\section*{Reverse composition grade: how the time programme responds to changes}

\textbf{Setting.} A Si$_{1-x}$Ge$_x$ layer is graded from pure germanium, $x_0=1$, down to $x_f=0.7$. The height $z$ is counted along the growth direction, so the gradient $g=dx/dz$ is negative: $g=-0.0005$ nm$^{-1}$. The thickness is $(x_f-x_0)/g=600$ nm.

\textbf{Premises.}
\begin{itemize}
\item Temperature is constant and the growth rate depends on composition as $G(x)=G_0e^{ax}$, with assumed $a=2$ and $G_0=0.25$ nm/s.
\item The solid follows the gas without delay, by the silane law $x/(1-x)=mr$, where $r=p_{\mathrm{GeH_4}}/p_{\mathrm{SiH_4}}$ and $m=3$ is assumed.
\end{itemize}
All times below are results of this model.

\subsection*{Programme}

The chain rule gives
\begin{equation}
\frac{dx}{dt}=\frac{dx}{dz}\,\frac{dz}{dt}=gG_0e^{ax}.
\end{equation}
Separate the variables and integrate from $x_0$ at $t=0$:
\begin{equation}
e^{-ax_0}-e^{-ax}=a\,g\,G_0\,t .
\end{equation}
Solve for $x$, then set $x=x_f$ to obtain the duration $T$:
\begin{equation}
x(t)=-\frac1a\ln\!\left(e^{-ax_0}-a\,g\,G_0\,t\right),\qquad
T=\frac{e^{-ax_0}-e^{-ax_f}}{a\,g\,G_0}.
\label{eq:prog}
\end{equation}
For $g<0$ and $x_f<x_0$, numerator and denominator of $T$ are both negative, so $T>0$. The argument of the logarithm rises from $e^{-ax_0}$ to $e^{-ax_f}$ and stays positive.

The ratio $r=x/[m(1-x)]$ diverges at $x=1$, where the gas contains germane but no silane. The programme is therefore written for the inverse ratio,
\begin{equation}
s(t)=\frac{p_{\mathrm{SiH_4}}}{p_{\mathrm{GeH_4}}}=\frac{m\,[1-x(t)]}{x(t)},
\label{eq:gas}
\end{equation}
which starts at $s=0$.

Base case: $T=445$ s. At $T/2$ the programme has reached $x=0.828$ and $s=0.624$; at $T$, $s=1.29$.

\subsection*{Question}

One item is changed at a time. Predict the sign and size of the change in $T$.
\begin{enumerate}
\item[A.] The gradient is halved, to $g'=-0.00025$ nm$^{-1}$.
\item[B.] The exponent rises to $a'=2.5$, with $G_0$ held.
\item[C.] The exponent rises to the same $a'$, with the germanium rate $G_1=G(1)=G_0e^{a}$ held.
\item[D.] The end point is lowered to $x_f'=0.6$.
\item[E.] The gas constant rises to $m'=4$, with $G(x)$ held.
\end{enumerate}

\subsection*{Reasoning}

Add up the times of thin slices. A slice $dx$ has thickness $dx/|g|$ and takes $dx/(|g|G)$:
\begin{equation}
T=\frac{1}{|g|}\int_{x_f}^{1}\frac{dx}{G(x)} .
\label{eq:slices}
\end{equation}

\textbf{A.} Every slice becomes twice as thick at unchanged rate. $T$ doubles.

\textbf{B.} Let $\delta=a'-a>0$. Each slice time is multiplied by $e^{-\delta x}$, which is below 1. $T$ falls, by a factor between the values at the two ends:
\begin{equation}
e^{-\delta}<\frac{T'}{T}<e^{-\delta x_f}.
\end{equation}

\textbf{C.} Now $G=G_1e^{-a(1-x)}$. Each slice time is multiplied by $e^{\delta(1-x)}$, which exceeds 1 for $x<1$. $T$ rises:
\begin{equation}
1<\frac{T'}{T}<e^{\delta(1-x_f)}.
\end{equation}
The sign is opposite to B because the fixed point of the rate curve has moved from $x=0$ to $x=1$.

\textbf{D.} Slices are added at the slow end. Each takes longer per unit of $x$ than any slice of the base case, so $T$ grows by more than the thickness does. With $\rho=(x_f-x_f')/(1-x_f)$,
\begin{equation}
1+\rho<\frac{T'}{T}<1+\rho\,e^{a(1-x_f')} .
\end{equation}
The upper bound gives all added slices the rate $G(x_f')$ and all base slices the rate $G(1)$.

\textbf{E.} Neither $g$ nor $G(x)$ contains $m$. $T$ and $x(t)$ stay the same. By \eqref{eq:gas}, $s$ is multiplied by $m'/m$ at every time.

\subsection*{Calculation}

Equation \eqref{eq:prog} with the changed values gives the following durations. In C, $G_0$ is replaced by $G_0'=G_1e^{-a'}=G_0e^{-\delta}$.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Predicted $T'/T$ & $T'$ (s) & $T'/T$ \\
\hline
A & 2 & 890 & 2 \\
B & 0.607 to 0.705 & 293 & 0.659 \\
C & 1 to 1.16 & 484 & 1.09 \\
D & 1.33 to 1.74 & 663 & 1.49 \\
E & 1 & 445 & 1 \\
\hline
\end{tabular}
\end{center}

All five agree with the reasoning in sign and lie at the predicted value or within the bounds. The same rise of $a$ shortens the grade by 34.1\,\% in B and lengthens it by 8.69\,\% in C. A statement about the effect of $a$ thus has to name the rate that is held.

The duration $T$ is plotted against the exponent $a$ for the grade from $x_0=1$ to $x_f=0.7$ at $g=-0.0005$ nm$^{-1}$, once with $G_0=0.25$ nm/s held and once with $G_1=1.85$ nm/s held. The curves cross at the base case, $a=2$; with rising $a$, $T$ falls when $G_0$ is held and rises when $G_1$ is held.

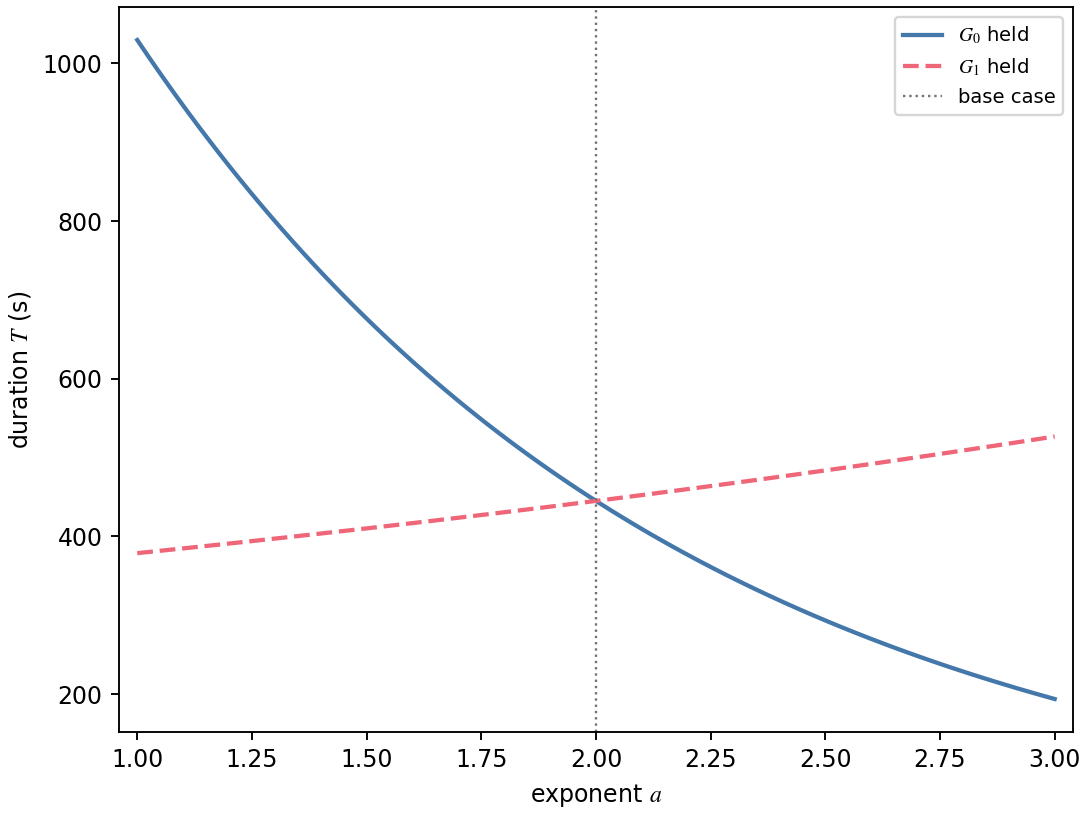

In E the final silane-to-germane ratio rises from 1.29 to 1.71, while the duration remains 445 s.